Premises and conventions

I place a solid in the half-space z < 0 and vacuum in z > 0, with a flat boundary at z = 0. The solid is linear, local, isotropic and non-magnetic, and its relative permittivity at the frequency of the light is ε = ε′ + iε″ with ε″ > 0. I use SI units and write each field as the real part of a complex amplitude times exp(−iωt). A star denotes the complex conjugate, and single and double primes denote real and imaginary parts. The vacuum wavelength is λ, and k = ω/c = 2π/λ.

A monochromatic plane wave arrives from the vacuum in the xz plane, at the angle θ from the surface normal, with 0 ≤ θ < π/2. It is s-polarised: its electric field, of amplitude E₀, points along y. Its intensity I = ½ε₀c|E₀|² is the power per unit area perpendicular to the beam, so unit area of the surface receives the power I cosθ. I abbreviate

C = cosθ,  w = √(ε − sin²θ) = a + ib,

and I choose the root with b > 0. Squaring gives a² − b² = ε′ − sin²θ and 2ab = ε″, so a is positive too. With a² + b² = |ε − sin²θ| I get

a = √[(|ε − sin²θ| + ε′ − sin²θ)/2],  b = ε″/(2a).  (1)

Problem 1. The field at the bare surface

Find the electric field at z = 0 and the ratio of its squared modulus to |E₀|².

Solution. The boundary is uniform along x and y, so the incident, reflected and transmitted waves share the factor exp(ikx sinθ). I write E_y = E₀u(z) exp(ikx sinθ). This field points along y and does not depend on y, so its divergence vanishes and Maxwell's equations reduce to

d²u/dz² + k²[ε(z) − sin²θ]u = 0,  (2)

where ε(z) is 1 above the boundary and ε below it. The solution with an incident wave of unit amplitude is

u = exp(−ikCz) + r_s exp(ikCz) for z > 0,
u = t_s exp(−ikwz) for z < 0.  (3)

The transmitted wave has the modulus |t_s| exp(kbz) and decays into the solid. I exclude the second solution in the solid because it grows without bound with depth.

The tangential electric field is continuous, so u is continuous. Faraday's law gives H_x = (i/ωμ₀) ∂E_y/∂z, and the continuity of H_x makes du/dz continuous. The two conditions read

1 + r_s = t_s,  C(1 − r_s) = w t_s.

I multiply the first by C and add the second, which gives 2C = (C + w)t_s. Hence

r_s = (C − w)/(C + w),  1 + r_s = 2C/(C + w).  (4)

The field at the surface has the amplitude E₀(1 + r_s). I define the surface-field factor as

F = |1 + r_s|² = 4cos²θ/|cosθ + √(ε − sin²θ)|² = 4C²/[(C + a)² + b²].  (5)

Problem 2. The size of F and its dependence on angle

Relate F to the reflectance R = |r_s|². Show that for ε′ ≥ 1 the factor is smaller than 1 − R and falls as θ grows.

Solution. Expanding the squared modulus gives F = 1 + R + 2 Re r_s. The first two terms are the intensities of the incident and reflected waves in units of I, and the third is their interference.

For a second relation I use the mean Poynting flux towards the solid. With H_x from Problem 1 it is

J(z) = ½ Re(E_y H_x*) = (I/k) Im(u du*/dz).

Inserting (3), I find J = IC(1 − R) in the vacuum, where the cross terms have no imaginary part, and J = IaF exp(2kbz) in the solid. Since u and du/dz are continuous, the two expressions agree at z = 0:

C(1 − R) = aF.  (6)

For ε′ ≥ 1 I have a² = ε′ − sin²θ + b² > C². Thus a > C, and (6) gives F < 1 − R < 1. A molecule on such a surface lies in a weaker field than it would in the incident wave alone.

To follow the angle I put v = w/C, so that

F = 4/(1 + 2 Re v + |v|²),  v² = 1 + (ε − 1)/cos²θ.

As θ grows, the imaginary part of v² rises and its real part does not fall, and both are positive. Therefore |v|² = |v²| rises, and so does Re v = √[(|v²| + Re v²)/2]. The factor F falls monotonically from 4/|1 + √ε|² at normal incidence towards zero at grazing incidence, where r_s tends to −1.

Problem 3. The power absorbed by one molecule

A molecule at z = 0 has a transition dipole along the real unit vector d. Find the mean power it absorbs and the dependence of this power on orientation.

Solution. I treat the molecule as a point dipole with the linear response p = α d(d·E), where α = α′ + iα″ and α″ > 0. Here E is the macroscopic field, and α belongs to the molecule as adsorbed: the action of its image and the local fields of its neighbours are included in α. I take α to be independent of coverage.

Let the field component along d be E_d cos ωt. The dipole is then E_d(α′ cos ωt + α″ sin ωt). In the product of the field with dp/dt, the α′ term averages to zero over a cycle and the α″ term leaves

P = ½ωα″|d·E|².

The surface field points along y, and its squared modulus is F|E₀|² = 2FI/(ε₀c). Therefore

P = σFI,  σ = σ₀d_y²,  σ₀ = kα″/ε₀.  (7)

Setting F = 1 and d_y = 1 identifies σ₀ as the absorption cross-section in a free wave polarised along d.

If d has the polar angle β from the normal and the azimuth φ from the x axis, then d_y = sinβ sinφ. A dipole along the normal has σ = 0 and absorbs no s-polarised light. A dipole in the surface plane has σ = σ₀ sin²φ, whose mean over uniformly distributed azimuths is σ₀/2.

I call a molecule isotropic if it has three mutually perpendicular transition dipoles with the same α. Their squared y components add up to 1, so it has σ = σ₀ in every orientation.

In each case σ = kα_y″/ε₀, where α_y is the yy element of the polarisability tensor. The direction of the field does not change with θ, so σ does not either, and at fixed I the whole angular dependence of P is that of F.

Problem 4. From one molecule to a layer

The induced dipoles radiate and alter the field that drives them. Find the field in a layer of N molecules per unit area, bound the change, and obtain the fraction of the incident power that the layer absorbs.

Solution. I treat the layer as a uniform sheet at z = 0, with α_y and σ now standing for averages over the molecules. I take the averaged xy and zy elements of the polarisability to be zero, so that the field stays along y. The sheet has the polarisation Nα_y E_y δ(z), which puts the term −kηuδ(z) on the right side of (2), with

η = kNα_y/ε₀,  η″ = Nσ.

The function u remains continuous. Integration across the sheet shows that du/dz just above it, less du/dz just below it, equals −kηu(0). With new amplitudes r_L and t_L in (3), the boundary conditions become

1 + r_L = t_L,  C(1 − r_L) = (w − iη)t_L.

These are the conditions of Problem 1 with w replaced by w − iη, so

t_L = 2C/(C + w − iη).  (8)

Dividing by (4) gives t_L/t_s = 1/[1 − iη/(C + w)]. I define ρ = |η|/|C + w|, and for ρ < 1 the triangle inequality yields

1/(1 + ρ)² ≤ |t_L|²/F ≤ 1/(1 − ρ)².  (9)

For the energy balance I multiply the second boundary condition by the complex conjugate of the first and take the real part:

C(1 − |r_L|²) = a|t_L|² + Nσ|t_L|².

After multiplication by I, the left side is the net power arriving on unit area. The first term on the right is the flux into the solid, and the second is the power taken by the layer, which agrees with N times (7) when F is replaced by |t_L|².

To lowest order in ρ the layer therefore absorbs the power NσFI per unit area. Since unit area receives IC, the absorbed fraction is

A = NσF/C = 4Nσ cosθ/|cosθ + √(ε − sin²θ)|².  (10)

Problem 5. How thin is thin?

Find the field factor F(h) for a dipole at the height h above the optical boundary, in the limit ρ → 0, and bound its departure from F.

Solution. At z = 0 the field has u = t_s and du/dz = −ikw t_s. The vacuum solution of (2) with these starting values is

u(h) = t_s[cos(kCh) − i(w/C) sin(kCh)].

The bracket has the real part cos(kCh) + (b/C) sin(kCh) and the imaginary part −(a/C) sin(kCh). Adding their squares, I find for F(h) = |u(h)|²

F(h)/F = 1 + (b/C) sin(2kCh) + (|w|²/C² − 1) sin²(kCh).  (11)

To first order in h this ratio is 1 + 2kbh, so the field initially grows with distance from the solid. For ε′ ≥ 1 I have |w| > C, and because the modulus of a sine does not exceed that of its argument,

|F(h)/F − 1| ≤ 2kbh + (k|w|h)².  (12)

Since b < |w|, both terms are small when k|w|h is small. From here on I take ε′ ≥ 1, and I call a layer thin when ρ ≪ 1 and k|w|h ≪ 1. Under these three conditions, (9) and (12) show that each molecule absorbs the power σFI, with F given by (5), up to relative corrections of order ρ and k|w|h.

Problem 6. The photodissociation rate

Find the fraction of a thin layer that is intact after an exposure of duration t, first for molecules with a common σ and then for fixed in-plane dipoles with uniformly distributed azimuths.

Solution. I assume that each photon absorbed by a molecule dissociates it with a probability Φ that is independent of angle, intensity and coverage. Molecules that survive an absorption return to the ground state before the next one. There is no adsorption, desorption or recombination during the exposure, and the layer remains thin as products form.

A molecule absorbs P/(ħω) photons per unit time, so its dissociation rate constant is

Γ = ΦσFI/(ħω).  (13)

For a common σ the intact coverage obeys dN/dt = −ΓN. In terms of the fluence Q = It, measured perpendicular to the beam, the solution and the fluence that halves the coverage are

N/N₀ = exp(−ΦσFQ/ħω),  Q½ = ħω ln2/(ΦσF).  (14)

The effective dissociation cross-section is ΦσF when photons are counted per unit area perpendicular to the beam. Counted per unit area of the surface, the photons number QC/(ħω), and the same decay corresponds to the cross-section ΦσF/C.

For fixed in-plane dipoles each azimuth decays with its own rate. I put ξ = Φσ₀FQ/(2ħω), so that the surviving fraction at azimuth φ is exp(−2ξ sin²φ). Using 2sin²φ = 1 − cos2φ and averaging over φ, I obtain

N/N₀ = exp(−ξ) I₀(ξ),  (15)

where I₀ is the modified Bessel function of order zero, equal to the mean of exp(ξ cos2φ). In both (14) and (15) the angle and the fluence enter through the product FQ. For either kind of layer, decay curves at different angles therefore coincide when drawn against FQ.

Problem 7. A competing route through the solid

Suppose that dissociation can also be driven by excitations created in the solid, which contribute with the weight exp(z/L), where the collection length L is independent of θ. Compare the angular dependence of this route with that of (13).

Solution. The formula for P in Problem 3, applied to unit volume with ε₀ε″ in place of α″, gives the absorbed power density in the solid:

W(z) = ½ωε₀ε″|E_y|² = kε″FI exp(2kbz).

Its integral over z < 0 is ε″FI/(2b) = aFI, equal to the flux that enters according to Problem 2. With the weight included, the rate of the second route is proportional to

∫ W(z) exp(z/L) dz = kε″FI L/(1 + 2kbL),

where the integral again runs over z < 0. This rate contains the same factor F as the direct rate. I divide it by the direct rate and normalise the quotient to 1 at normal incidence, which leaves

G(θ) = [1 + 2kL b(0)]/[1 + 2kL b(θ)].  (16)

At a fixed angle G is monotonic in L. It tends to 1 for L → 0, and for L → ∞ it tends to b(0)/b(θ), which equals a(θ)/a(0) because 2ab = ε″. For every L it thus lies between 1 and a(θ)/a(0). Where a varies little with angle, the two routes have nearly the same angular dependence, and a rate proportional to F does not establish that the molecule itself absorbs the photon.

Problem 8. Mo(CO)₆ on Si(111) at 308 nm

A layer of Mo(CO)₆ on Si(111) is exposed for 100 s to s-polarised light of wavelength 308 nm and intensity 10 mW/cm². Set up a model and find F and Q½ at normal incidence and at 30°, 60° and 75°. Evaluate the corrections of Problems 4 and 5 and the comparison of Problem 7, and find the dissociated fraction at normal incidence and at 60°.

Solution. The photon energy is ħω = 4.03 eV, and k = 0.0204 nm⁻¹. The photon energy exceeds the direct gap of silicon, 3.35 eV (compiled value, Tiago 2004), so I represent the Si(111) substrate by an absorbing half-space. I give it the assumed permittivity ε = 12 + 36i.

I represent Mo(CO)₆ by an isotropic molecule with an assumed cross-section σ = 10⁻¹⁷ cm² and an assumed probability Φ = 0.5 for the step Mo(CO)₆ → Mo(CO)₅ + CO. The initial coverage is an assumed N₀ = 2 × 10¹⁴ cm⁻². All the results that follow are those of this model.

At normal incidence (1) gives a = 5.00 and b = 3.60, and (5) gives

F = 4/[(1 + a)² + b²] = 0.0817.

The decomposition of Problem 2 reads F = 1 + 0.5916 − 1.5098, so the interference term cancels most of the summed intensities of the two waves. The solid takes the fraction 1 − R = 0.408 of the incident power, which by (6) is a times F. The layer initially takes the fraction A = 1.63 × 10⁻⁴ according to (10).

The effective dissociation cross-section is ΦσF = 4.09 × 10⁻¹⁹ cm². In the incident wave alone the same molecule would have Q½ = 0.0894 J/cm², and the surface raises this fluence by the factor 1/F = 12.2. Equations (1), (4), (5) and (14) give at the four angles:

θ = 0: w = 5.00 + 3.60i, R = 0.592, F = 0.0817, Q½ = 1.09 J/cm²
θ = 30°: w = 4.98 + 3.61i, R = 0.635, F = 0.0635, Q½ = 1.41 J/cm²
θ = 60°: w = 4.95 + 3.64i, R = 0.769, F = 0.0233, Q½ = 3.84 J/cm²
θ = 75°: w = 4.94 + 3.65i, R = 0.873, F = 0.00665, Q½ = 13.4 J/cm²

For the action of the layer on its own field I need α′, for which I take an assumed polarisability volume α′/(4πε₀) = 20 Å³. Then η = 0.0103 + 0.00200i at the initial coverage, and ρ = 0.0015 at normal incidence. The bound (9) limits the change in the squared field to 0.30 %, and (8) gives an increase of 0.10 %.

For the height correction I place the dipoles at an assumed h = 0.4 nm, so that k|w|h = 0.050 at normal incidence. Equation (11) raises the factor by 6.1 % there and by 6.2 % at 75°. With this correction, which is larger than that of the sheet, Q½ at normal incidence becomes 1.03 J/cm².

Between normal incidence and 75° the direct rate falls to 0.0814 of its starting value. At the latter angle G lies between 0.988 and 1, whatever the collection length. The normalised rates of the direct route and the route through the solid thus differ there by at most 1.2 %.

The dissociation rate at fixed I, normalised to 1 at normal incidence, is plotted against θ for ε = 12 + 36i, both for the direct route and for the route through the solid in the limit L → ∞, where the two differ most. Both rates fall below the factor cosθ that describes the power arriving on unit area, and the direct rate is down to 0.285 at 60°. The two rate curves nearly coincide at every angle, so the angular dependence hardly distinguishes the routes.

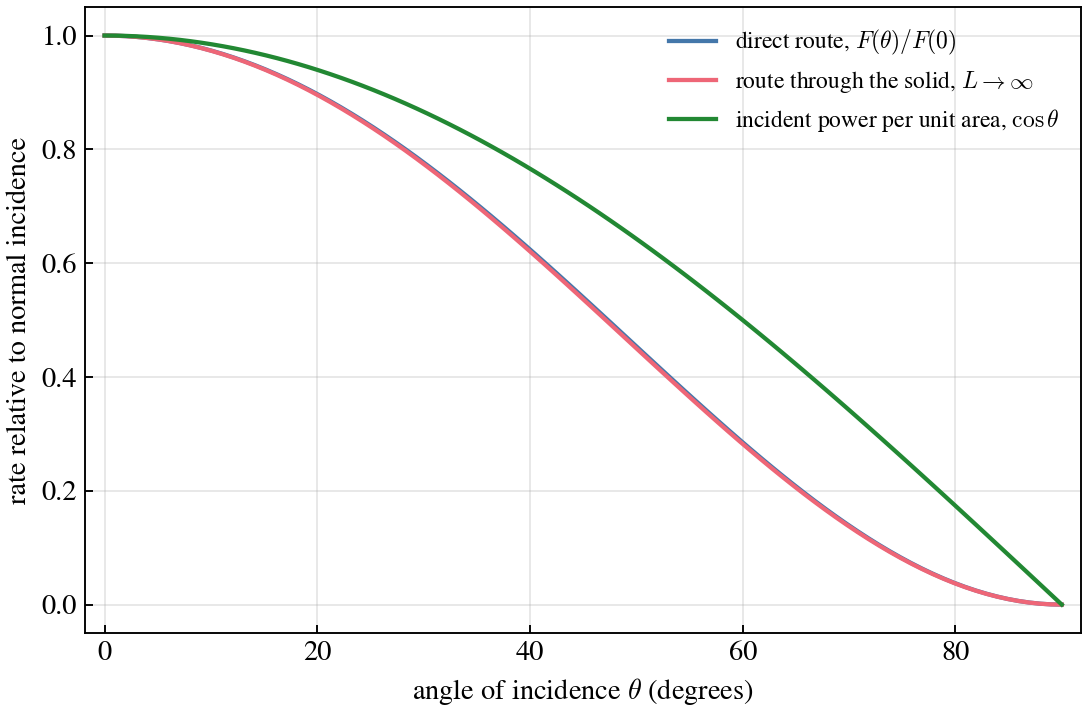

For the exposure I use the direct route in the thin-layer limit. The incident photon flux is I/(ħω) = 1.55 × 10¹⁶ cm⁻² s⁻¹, and (13) gives Γ = 0.00634 s⁻¹ at normal incidence and Γ = 0.00181 s⁻¹ at 60°. After 100 s the dissociated fraction 1 − exp(−Γt) of the model Mo(CO)₆ layer is 46.9 % at normal incidence and 16.5 % at 60°.